# Bounding a precursor's decomposition rate from above

A precursor molecule, dilute in an inert carrier gas at temperature $T$, gains and loses internal energy in collisions and decomposes irreversibly once it holds enough.

**Conventions.** The molecule has finitely many levels $i$ with populations $n_i(t)$. Collisions occur at frequency $\omega$, which is proportional to pressure at fixed $T$. A collision moves a molecule from level $j$ to level $i$ with probability $P_{ij}$, so $\sum_i P_{ij}=1$. Level $i$ decomposes with rate constant $k_i\ge 0$, and at least one $k_i$ is positive. The Boltzmann populations $f_i>0$ satisfy $\sum_i f_i=1$ and detailed balance, $P_{ij}f_j=P_{ji}f_i$. Any two levels are linked by a chain of collisional steps. The master equation is

$$\frac{dn_i}{dt}=\omega\sum_j P_{ij}n_j-\omega n_i-k_i n_i .$$

## Problem 1. Make the operator symmetric

Find a rescaling of the populations that turns the master equation into $d\mathbf y/dt=-S\mathbf y$ with a symmetric matrix $S$.

**Pause and predict.** Detailed balance makes $P_{ij}f_j$ symmetric. Which power of $f_i$ shares this weight equally between row and column?

**Solution.** The square root does. Put $n_i=\sqrt{f_i}\,y_i$ and divide the master equation by $\sqrt{f_i}$:

$$S_{ij}=(\omega+k_i)\,\delta_{ij}-\omega P_{ij}\sqrt{\frac{f_j}{f_i}} .$$

The last factor can be written

$$P_{ij}\sqrt{\frac{f_j}{f_i}}=\frac{P_{ij}f_j}{\sqrt{f_if_j}},$$

whose numerator and denominator are both symmetric. Hence $S$ is symmetric, with real eigenvalues $\lambda_0\le\lambda_1\le\dots$ and orthonormal eigenvectors.

## Problem 2. Write the quadratic form as a sum of squares

Express $\mathbf y^{T}S\mathbf y$ through the ratios $g_i=n_i/f_i$, and show that $\lambda_0>0$.

**Pause and predict.** If all $g_i$ are equal, collisions leave the population unchanged. What must the collision part of the form depend on?

**Solution.** It depends on differences of the $g_i$. With $y_i=\sqrt{f_i}\,g_i$,

$$\mathbf y^{T}S\mathbf y=\sum_i(\omega+k_i)f_ig_i^2-\omega\sum_{ij}P_{ij}f_j\,g_ig_j .$$

Both the row sums and the column sums of $P_{ij}f_j$ equal the Boltzmann populations, so

$$\frac12\sum_{ij}P_{ij}f_j(g_i-g_j)^2=\sum_i f_ig_i^2-\sum_{ij}P_{ij}f_j\,g_ig_j .$$

Therefore

$$\mathbf y^{T}S\mathbf y=\frac{\omega}{2}\sum_{ij}P_{ij}f_j(g_i-g_j)^2+\sum_i k_if_ig_i^2\equiv Q[g].$$

Both sums are non-negative. The first vanishes only if all $g_i$ are equal, because the levels are linked. The second is then positive unless $g=0$. So $\lambda_0>0$.

## Problem 3. Identify the steady rate

Show that, after transients, the total population $N=\sum_i n_i$ decays with rate constant $k_{\rm uni}=\lambda_0$, whatever the initial population.

**Pause and predict.** What could stop the slowest mode from appearing in $N(t)$?

**Solution.** A vanishing overlap could, so we show that the lowest eigenvector has components of one sign.

Let $\mathbf y$ be an eigenvector for $\lambda_0$. Replacing each $g_i$ by $|g_i|$ does not increase $Q$ and keeps $\sum_i f_ig_i^2$, so $|\mathbf y|$ also minimises the form and is an eigenvector for $\lambda_0$. Suppose one of its components were zero. That row of the eigenvalue equation would force every level linked to it to be zero too, and then, along the chains, all levels. So no component of $\mathbf y$ vanishes.

Two independent eigenvectors for $\lambda_0$ could be combined to give a zero component, which is excluded. Hence $\lambda_0$ is non-degenerate, and its eigenvector $\mathbf y^{(0)}$ can be taken positive.

The initial overlap $\sum_i y_i^{(0)}n_i(0)/\sqrt{f_i}$ is then positive for any non-negative, non-zero initial population. The mode's contribution to $N=\sum_i\sqrt{f_i}\,y_i$ is positive as well. All other modes decay faster, so

$$-\frac{d\ln N}{dt}\;\longrightarrow\;\lambda_0=k_{\rm uni}.$$

## Problem 4. Turn trial populations into upper bounds

Derive an upper bound on $k_{\rm uni}$ from an arbitrary non-zero trial population, then insert the Boltzmann population.

**Pause and predict.** Would the plain average $\sum_i k_in_i/\sum_i n_i$ of a trial population serve as the bound?

**Solution.** It would not. If some levels have $k_i=0$, a trial confined to them has average zero, which lies below $\lambda_0>0$. The bound comes from the quadratic form. Expand $\mathbf y=\sum_a c_a\mathbf y^{(a)}$ in the eigenvectors:

$$\frac{\mathbf y^{T}S\mathbf y}{\mathbf y^{T}\mathbf y}=\frac{\sum_a\lambda_ac_a^2}{\sum_ac_a^2}\ge\lambda_0 .$$

In terms of the trial population, with $g_i=n_i/f_i$,

$$\boxed{\,k_{\rm uni}\le\frac{Q[g]}{\sum_i f_ig_i^2}\,}$$

For $n_i=f_i$ every $g_i=1$. The collision term vanishes and the denominator is 1:

$$\boxed{\,k_{\rm uni}\le\sum_i k_if_i\equiv k_\infty\quad\text{for every }\omega>0\,}$$

Equality requires $\sqrt{f_i}$ to be an eigenvector. Since $(S\sqrt f)_i=k_i\sqrt{f_i}$, this happens only if all $k_i$ are equal. A reaction threshold therefore makes the inequality strict.

The name $k_\infty$ is earned as follows. Let $g$ belong to the positive lowest eigenvector, with $\sum_i f_ig_i^2=1$. Then $Q[g]\le k_\infty$ gives

$$\sum_{ij}P_{ij}f_j(g_i-g_j)^2\le \frac{2k_\infty}{\omega}.$$

As $\omega\to\infty$ all differences vanish and $g_i\to1$. Since $k_{\rm uni}\ge\sum_i k_if_ig_i^2\to k_\infty$, the upper bound becomes the limit.

## Problem 5. Let the trial feel the pressure

Order the levels by energy. Use a trial that is Boltzmann below level $b$ and empty from $b$ upwards. Find its bound, and deduce how $k_{\rm uni}$ behaves as pressure changes.

**Pause and predict.** Emptying the upper levels removes their reaction terms. What is the price?

**Solution.** The price is the collisional flux across the cut,

$$u_b=\sum_{i\ge b}\sum_{j<b}P_{ij}f_j .$$

Each pair of levels across the cut occurs twice in the double sum of $Q$, which cancels the factor $\tfrac12$. Hence

$$k_{\rm uni}\le B_b=\frac{\omega u_b+\sum_{i<b}k_if_i}{\sum_{i<b}f_i}.$$

If $b$ is the reaction threshold, the second term in the numerator is zero. The bound is then proportional to $\omega$, so $k_{\rm uni}\to0$ as pressure goes to zero.

For any fixed trial, $Q$ does not decrease when $\omega$ grows. The minimum over trials inherits this, so $k_{\rm uni}$ never falls as pressure rises.

## Problem 6. Apply the bounds to a model of TEOS elimination at 1100 K

Let a model precursor stand for tetraethoxysilane (TEOS). All its molecular and collisional parameters are assumed, and the results belong to the model:

- 30 equal oscillators with quantum $\varepsilon=$ 0.1 eV, and 80 levels $E_i=i\varepsilon$ starting at $i=0$;
- threshold level $m=$ 25, that is, $E_m=$ 2.50 eV;
- frequency factor $A=$ 10¹⁴ s⁻¹;
- collision rate constant $z=$ 5 × 10⁻¹⁰ cm³ s⁻¹, so that $\omega=zp/(k_BT)$ for an ideal carrier gas.

With $s$ oscillators and $x=e^{-\varepsilon/(k_BT)}$, the Boltzmann weights and rate constants are

$$f_i\propto\binom{i+s-1}{s-1}x^i,\qquad k_i=A\,\frac{\binom{i-m+s-1}{s-1}}{\binom{i+s-1}{s-1}}\quad(i\ge m),$$

with $k_i=0$ below threshold. A collision proposes one quantum up or down with probability $\tfrac12$ each and accepts with probability $\min(1,f_{\rm new}/f_{\rm old})$. Otherwise, or if the proposed level does not exist, the molecule stays put. The flux between neighbours is $\tfrac12\min(f_i,f_{i+1})$ in both directions, so detailed balance holds.

Find $k_\infty$, and compare the two bounds with the lowest eigenvalue at 10, 100 and 1000 Pa.

**Pause and predict.** Which of the two bounds can follow the pressure?

**Solution.** The binomials in $k_if_i$ cancel. For an unlimited ladder, $\sum_{n\ge0}\binom{n+s-1}{s-1}x^n=(1-x)^{-s}$ gives

$$k_\infty=A\,\frac{x^m(1-x)^{-s}}{(1-x)^{-s}}=A\,e^{-m\varepsilon/(k_BT)} .$$

The sum over the retained levels agrees with this within a relative 1 × 10⁻⁶ and yields $k_\infty=$ 352 s⁻¹. This Boltzmann bound is the same at all three pressures.

For the cut trial, $u_b=\tfrac12\min(f_{b-1},f_b)$. Diagonalising $S$ gives $k_{\rm uni}$ itself:

| $p$ (Pa) | $\omega$ (s⁻¹) | cut $b$ | $B_b$ (s⁻¹) | $k_{\rm uni}=\lambda_0$ (s⁻¹) | $k_{\rm uni}/k_\infty$ |
|---|---|---|---|---|---|
| 10 | 3.29 × 10⁵ | 36 | 79.5 | 24.1 | 0.0685 |
| 100 | 3.29 × 10⁶ | 40 | 191 | 74.5 | 0.212 |
| 1000 | 3.29 × 10⁷ | 45 | 303 | 168 | 0.479 |

In every row $k_{\rm uni}<B_b<k_\infty$: the cut trial follows the pressure and tightens the Boltzmann bound. Using $k_\infty$ for the gas-phase elimination in this model overstates the steady rate constant by a factor of 14.6 at 10 Pa and 2.09 at 1000 Pa.

The bounds $B_b$ for the three fixed cuts are compared with the Boltzmann bound $k_\infty$ and with the eigenvalues $k_{\rm uni}$ from the table, as functions of pressure at $T=$ 1100 K. The lowest of the three cut bounds belongs to $b=$ 36 at 10 Pa, to $b=$ 40 at 100 Pa and to $b=$ 45 at 1000 Pa, so the best cut moves up as pressure rises. Every eigenvalue lies below all the bounds.

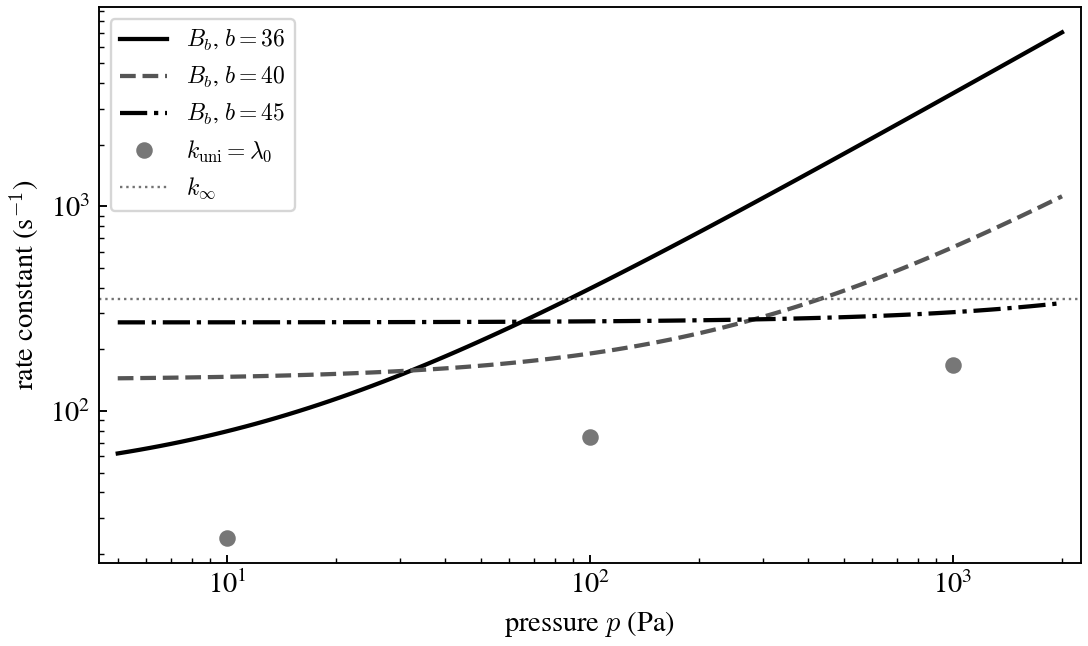

